# Hydrogen suppression of the critical silicon cluster

**Question.** Silicon clusters form in a gas containing silane and hydrogen by the reaction

$$n\,\mathrm{SiH_4}\;\rightleftharpoons\;\mathrm{Si}_n+2n\,\mathrm{H_2}. \tag{1}$$

Find the radius of the critical cluster and the barrier to its formation as functions of the two partial pressures. Show that, at fixed temperature and fixed barrier, the onset silane pressure is proportional to the square of the hydrogen pressure. Evaluate the results for a model of silane pyrolysis in a fluidised bed at 920 K.

## 1. Premises and conventions

The temperature is $T$ and Boltzmann's constant is $k$. Chemical potentials are counted per molecule or per atom. The partial pressures of silane and hydrogen are $P_s$ and $P_h$, the total pressure is $P$, and the standard pressure is $P^\circ$. Lower-case letters denote pressures in units of the standard pressure:

$$p_s=P_s/P^\circ,\qquad p_h=P_h/P^\circ,\qquad p=P/P^\circ .$$

**P1. Gas.** The gas is an ideal mixture at fixed $T$ and $P$, with $p_s>0$ and $p_h>0$. It acts as a reservoir: the formation of one cluster leaves its partial pressures unchanged.

**P2. Bulk silicon.** The solid has a fixed volume $v$ per atom. Its chemical potential $\mu_b(T)$ is taken to be independent of pressure and equal to its standard value.

**P3. Capillary cluster.** A cluster is a sphere of pure silicon, free of hydrogen and not in contact with a wall or a bed particle. It has the bulk volume per atom, and its Gibbs energy is

$$G_n=n\mu_b+\gamma A, \tag{2}$$

where $A$ is its surface area. The surface free energy $\gamma>0$ is independent of the cluster size and of the gas composition. Equation (2) is taken as the whole Gibbs energy of the cluster, with no separate terms for translation or rotation.

**P4. Size.** The number of atoms $n$ is treated as a continuous variable, unless integers are specified.

**P5. Onset.** The barrier $W^*$ is the maximum, over cluster size, of the work of formation. Onset is defined by $W^*=BkT$, where $B$ is a prescribed positive number. A gas with $W^*<BkT$ is said to be beyond onset.

## 2. The supersaturation

By P1 the chemical potentials of the two gases are

$$\mu_s=\mu_s^\circ(T)+kT\ln p_s,\qquad \mu_h=\mu_h^\circ(T)+kT\ln p_h. \tag{3}$$

The equilibrium constant $K(T)$ of the bulk reaction $\mathrm{SiH_4}\rightleftharpoons\mathrm{Si(bulk)}+2\,\mathrm{H_2}$ is defined by its standard Gibbs energy change:

$$-kT\ln K=\mu_b+2\mu_h^\circ-\mu_s^\circ. \tag{4}$$

To supply one silicon atom, the gas loses one silane molecule and gains two hydrogen molecules. Its Gibbs energy therefore falls by $\mu_s-2\mu_h$, which is the chemical potential at which it supplies silicon. Let $\Delta\mu$ be the excess of this quantity over the chemical potential of the bulk solid. Inserting (3) and then (4),

$$\begin{aligned}\Delta\mu&=\mu_s-2\mu_h-\mu_b\\&=(\mu_s^\circ-2\mu_h^\circ-\mu_b)+kT\ln p_s-2kT\ln p_h\\&=kT\ln K+kT\ln p_s-2kT\ln p_h .\end{aligned}$$

The supersaturation $S$ is defined by $\Delta\mu=kT\ln S$. Hence

$$\boxed{S=\frac{K\,p_s}{p_h^{2}}} \tag{5}$$

At $S=1$ the gas is in equilibrium with bulk silicon, and (5) becomes the law of mass action, $K=p_h^2/p_s$. For $S>1$ deposition of bulk silicon lowers the Gibbs energy. For $S<1$ the reverse reaction lowers it.

The value of $S$ does not depend on the choice of standard pressure. Multiplying $P^\circ$ by a factor $f$ raises each standard gas potential in (3) by $kT\ln f$, so by (4) it divides $K$ by $f$. The product $KP^\circ$ is unchanged, and so is $S=KP^\circ P_s/P_h^2$.

## 3. The work of formation

The work of formation $W$ is the change of the total Gibbs energy when reaction (1) takes place once. One cluster and $2n$ hydrogen molecules appear, and $n$ silane molecules disappear. The gas potentials stay constant during this change by P1, so

$$W=G_n+2n\mu_h-n\mu_s .$$

Inserting (2) and collecting the terms proportional to $n$ gives

$$W=-n(\mu_s-2\mu_h-\mu_b)+\gamma A=-nkT\ln S+\gamma A. \tag{6}$$

By P3 a cluster of radius $r$ has

$$n=\frac{4\pi r^3}{3v},\qquad A=4\pi r^2=(36\pi)^{1/3}v^{2/3}n^{2/3}. \tag{7}$$

The last form follows by substituting $r=(3nv/4\pi)^{1/3}$. In terms of the radius, (6) reads

$$W(r)=-\frac{4\pi r^3}{3v}\,kT\ln S+4\pi\gamma r^2. \tag{8}$$

In terms of the number of atoms it reads

$$\frac{W(n)}{kT}=-n\ln S+\theta\,n^{2/3},\qquad \theta=\frac{(36\pi)^{1/3}\gamma v^{2/3}}{kT}. \tag{9}$$

The dimensionless surface energy $\theta$ is independent of the gas composition. The two partial pressures therefore enter $W$ through the single combination $S$.

## 4. The critical cluster and the barrier

Differentiation of (8) gives

$$\frac{dW}{dr}=4\pi r\left(2\gamma-\frac{r\,kT\ln S}{v}\right). \tag{10}$$

For $S\le1$ the bracket is positive at every radius. The work then rises without bound, and there is no critical cluster.

For $S>1$ the bracket decreases linearly from $2\gamma$ and changes sign once. Its zero is the critical radius:

$$\boxed{r^*=\frac{2\gamma v}{kT\ln S}=\frac{2\gamma v}{kT\ln\left(Kp_s/p_h^2\right)}} \tag{11}$$

The derivative (10) is positive for $0<r<r^*$ and negative for $r>r^*$, so $r^*$ is the global maximum of $W$. The curvature there is

$$\left.\frac{d^2W}{dr^2}\right|_{r^*}=8\pi\gamma-\frac{8\pi r^*kT\ln S}{v}=8\pi\gamma-16\pi\gamma=-8\pi\gamma .$$

A cluster smaller than $r^*$ lowers the total Gibbs energy by reacting with hydrogen and returning silicon to the gas as silane. A larger cluster lowers it by growing. The critical cluster is thus in unstable equilibrium with the gas.

The same radius follows from equality of chemical potentials. From (7), $dA/dr=8\pi r$ and $dn/dr=4\pi r^2/v$, so $dA/dn=2v/r$. Equation (2) then gives

$$\frac{dG_n}{dn}=\mu_b+\frac{2\gamma v}{r}.$$

Setting this equal to the potential supplied by the gas, $\mu_s-2\mu_h=\mu_b+kT\ln S$, reproduces (11).

The number of atoms in the critical cluster follows from (7) and (11):

$$n^*=\frac{4\pi r^{*3}}{3v}=\frac{32\pi\gamma^3v^2}{3(kT\ln S)^3}=\left(\frac{2\theta}{3\ln S}\right)^3. \tag{12}$$

To find the barrier, write (11) as $kT\ln S/v=2\gamma/r^*$ and insert it in (8):

$$W^*=-\frac{8\pi}{3}\gamma r^{*2}+4\pi\gamma r^{*2}=\frac{4\pi}{3}\gamma r^{*2}=\frac{16\pi\gamma^3v^2}{3(kT\ln S)^2}.$$

Since $\theta^3=36\pi\gamma^3v^2/(kT)^3$, this is equivalent to

$$\boxed{\frac{W^*}{kT}=\frac{4\theta^3}{27(\ln S)^2}=\frac12\,n^*\ln S} \tag{13}$$

If $n$ is restricted to integers and $n^*\ge1$, the largest value of (9) lies at one of the two integers that enclose $n^*$, because $W$ rises below $n^*$ and falls above it. That value cannot exceed (13).

## 5. The effect of hydrogen at fixed silane pressure

At fixed $T$ the quantities $K$, $\gamma$, $v$ and $\theta$ are constants. The differential of the logarithm of (5) is then

$$d\ln S=d\ln p_s-2\,d\ln p_h .$$

Differentiating (13) and comparing with (12),

$$\frac{d(W^*/kT)}{d\ln S}=-\frac{8\theta^3}{27(\ln S)^3}=-n^* .$$

The chain rule combines these two relations into

$$d\!\left(\frac{W^*}{kT}\right)=-n^*\,d\ln p_s+2n^*\,d\ln p_h. \tag{14}$$

Silane lowers the barrier and hydrogen raises it. The coefficients $-n^*$ and $2n^*$ are the stoichiometric numbers of the two gases in reaction (1), written for the critical cluster.

For a finite change, multiply $p_h$ by a factor $\lambda>1$ at fixed $p_s$. Then $\ln S$ becomes $\ln S-2\ln\lambda$. Provided that $\lambda^2<S$, the gas remains supersaturated. Marking the new values by a prime, (11), (12) and (13) give

$$\frac{r^{*\prime}}{r^*}=q,\qquad \frac{n^{*\prime}}{n^*}=q^3,\qquad \frac{W^{*\prime}}{W^*}=q^2,\qquad q=\frac{\ln S}{\ln S-2\ln\lambda}>1. \tag{15}$$

Hydrogen therefore makes the critical cluster larger and more costly to form, and it reduces the Boltzmann weight $\exp(-W^*/kT)$ of that cluster. This is the sense in which it suppresses the critical cluster. As $p_h$ approaches $\sqrt{Kp_s}$ from below, $\ln S$ tends to zero from above, and the radius and the barrier both diverge.

## 6. The onset pressure

Impose the condition $W^*=BkT$ of P5 on (13). A critical cluster requires $S>1$, so the positive square root is taken. The supersaturation at onset, $S_B$, is given by

$$\ln S_B=\sqrt{\frac{4\theta^3}{27B}}=\sqrt{\frac{16\pi\gamma^3v^2}{3B(kT)^3}}. \tag{16}$$

Neither partial pressure appears on the right-hand side. Setting $S=S_B$ in (5) and solving for the silane pressure gives

$$\boxed{p_{s,\mathrm{on}}=\frac{S_B}{K}\,p_h^2=\frac{p_h^2}{K}\exp\sqrt{\frac{16\pi\gamma^3v^2}{3B(kT)^3}}} \tag{17}$$

**At fixed temperature and fixed barrier, the onset silane pressure is proportional to the square of the hydrogen pressure.** This result holds under P1 to P5. In dimensional form it is $P_{s,\mathrm{on}}=S_BP_h^2/(KP^\circ)$.

Equation (14) confirms the exponent. Along a line of constant barrier its left-hand side vanishes. The factor $n^*$ cancels, leaving $d\ln p_s/d\ln p_h=2$.

The barrier decreases as $S$ increases, so the gas is beyond onset when $p_s>p_{s,\mathrm{on}}$. Equivalently, a given silane pressure has a barrier of at least $BkT$ when the hydrogen pressure is at least

$$p_{h,\min}=\sqrt{\frac{Kp_s}{S_B}}. \tag{18}$$

Every point of the onset line (17) has the same supersaturation. By (11) and (13), every point also has the same critical cluster:

$$r_B=\frac{2\gamma v}{kT\ln S_B},\qquad n_B=\frac{2B}{\ln S_B}. \tag{19}$$

The surface free energy and the chosen barrier thus set the coefficient in (17) and the size of the cluster at onset. The exponent 2 comes from the two hydrogen molecules released per silicon atom.

## 7. Application to the gas in a bed

One further premise connects the local result with the composition of the feed.

**P6. Bed gas.** The gas between the particles consists of silane and hydrogen, at uniform $T$ and $P$. A parcel of this gas loses silicon to the solid by the bulk reaction, keeps the hydrogen released, and does not mix with other parcels.

Let $x$ be the mole fraction of silane, with $0<x<1$. Then $p_s=xp$ and $p_h=(1-x)p$, and (5) becomes

$$S=\frac{K}{p}\,\frac{x}{(1-x)^2}. \tag{20}$$

At fixed composition, raising the total pressure lowers $S$. At fixed total pressure, $S$ increases with $x$, because

$$\frac{d\ln S}{dx}=\frac1x+\frac{2}{1-x}>0 .$$

Since $S$ runs from zero to infinity over the interval, there is a single onset fraction $x_B$. With the abbreviation $c=S_Bp/K$, the onset condition is $x=c(1-x)^2$, or

$$cx^2-(2c+1)x+c=0 .$$

The two roots are positive and their product is 1, so the smaller root is the one below 1. It equals $(2c+1-\sqrt{1+4c})/(2c)$. Putting $s=\sqrt{1+4c}$, the numerator is $(s-1)^2/2$ and the denominator is $(s^2-1)/2$. Therefore

$$x_B=\frac{\sqrt{1+4c}-1}{\sqrt{1+4c}+1}. \tag{21}$$

Now follow one mole of feed with silane fraction $x_0$. After a fraction $X$ of its silane has been converted, the parcel contains $x_0(1-X)$ moles of silane and $1-x_0+2x_0X$ moles of hydrogen. The total is $1+x_0X$ moles, so

$$x=\frac{x_0(1-X)}{1+x_0X},\qquad \frac{dx}{dX}=-\frac{x_0(1+x_0)}{(1+x_0X)^2}<0. \tag{22}$$

The supersaturation falls as conversion proceeds, and the barrier is lowest at the inlet. A feed with $x_0\le x_B$ is therefore not beyond onset at any conversion. A feed with $x_0>x_B$ is beyond onset until $x$ has fallen to $x_B$. Solving (22) for the conversion at that point gives

$$X_B=\frac{x_0-x_B}{x_0(1+x_B)}. \tag{23}$$

## 8. Numerical illustration

Consider a model fluidised bed at $T$ = 920 K, with standard pressure $P^\circ$ = 100 kPa. The inlet silane pressure is $P_s$ = 20 kPa. Three inlet hydrogen pressures are compared: 100, 200 and 400 kPa.

The following round parameters are assumed, and all the results below belong to the model that they define:

- surface free energy $\gamma$ = 1.5 J/m²;
- volume per atom $v$ = 0.02 nm³;
- equilibrium constant at this temperature given by $\ln K$ = 15;
- onset barrier $B$ = 80, in units of $kT$.

**Constants.** The thermal energy is $kT$ = 1.27 × 10⁻²⁰ J, and $K$ = 3.27 × 10⁶. Equation (9) gives $\theta$ = 42.1. The length that appears in (11) is $2\gamma v/kT$ = 4.72 nm.

**Onset.** Equation (16) gives $\ln S_B$ = 11.75, so $S_B$ = 1.26 × 10⁵. The coefficient in (17) is $S_B/K$ = 0.0386. By (19), the critical cluster at onset has $r_B$ = 0.402 nm and $n_B$ = 13.6. Restricting $n$ to integers at this supersaturation gives a barrier of 79.98 $kT$, compared with the continuous value of 80 $kT$.

**Inlet states.** Equations (5), (11), (12), (13) and (17) give the following values.

| $P_h$ (kPa) | $\ln S$ | $r^*$ (nm) | $n^*$ | $W^*/kT$ | $P_{s,\mathrm{on}}$ (kPa) |
|---|---|---|---|---|---|
| 100 | 13.39 | 0.353 | 9.19 | 61.6 | 3.86 |
| 200 | 12.00 | 0.393 | 12.8 | 76.6 | 15.4 |
| 400 | 10.62 | 0.445 | 18.4 | 97.9 | 61.8 |

From the first row to the last, the hydrogen pressure rises by the factor $\lambda=4$. By (15) the critical radius grows by the factor $q$ = 1.26. The barrier rises by 36.3 $kT$, which multiplies the Boltzmann weight of the critical cluster by 1.6 × 10⁻¹⁶.

The first two feeds have barriers below $BkT$ and are beyond onset, while the third is not. By (18), the hydrogen pressure that brings the given silane pressure to onset is 228 kPa.

The hydrogen pressure is varied continuously in the plot below, which shows the barrier (13) at 920 K for silane pressures of 5, 20 and 80 kPa, with the three inlet states marked on the middle curve. Each curve rises with $P_h$, and they reach the onset barrier of 80 $kT$ at 114, 228 and 455 kPa respectively. Doubling the hydrogen pressure thus offsets a fourfold increase in the silane pressure, as (17) requires.

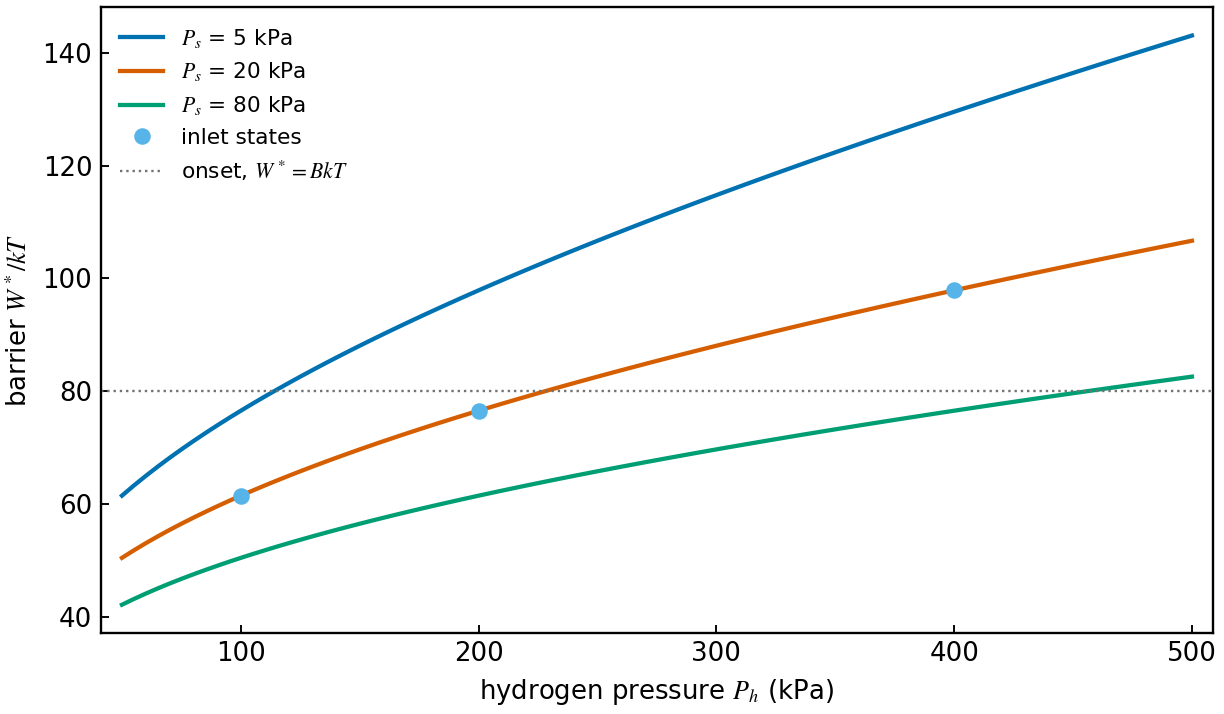

**Conversion.** The first feed has a total pressure of 120 kPa and $x_0$ = 0.167. For it, $c$ = 0.0463, and (21) gives $x_B$ = 0.0425. By (23), its barrier reaches $BkT$ at a silane conversion of $X_B$ = 0.715.

**Square law.** Each doubling of the hydrogen pressure multiplies the onset silane pressure by 4. In this model at 920 K, raising the hydrogen pressure from 100 to 400 kPa raises the onset silane pressure by a factor of 16, from 3.86 to 61.8 kPa.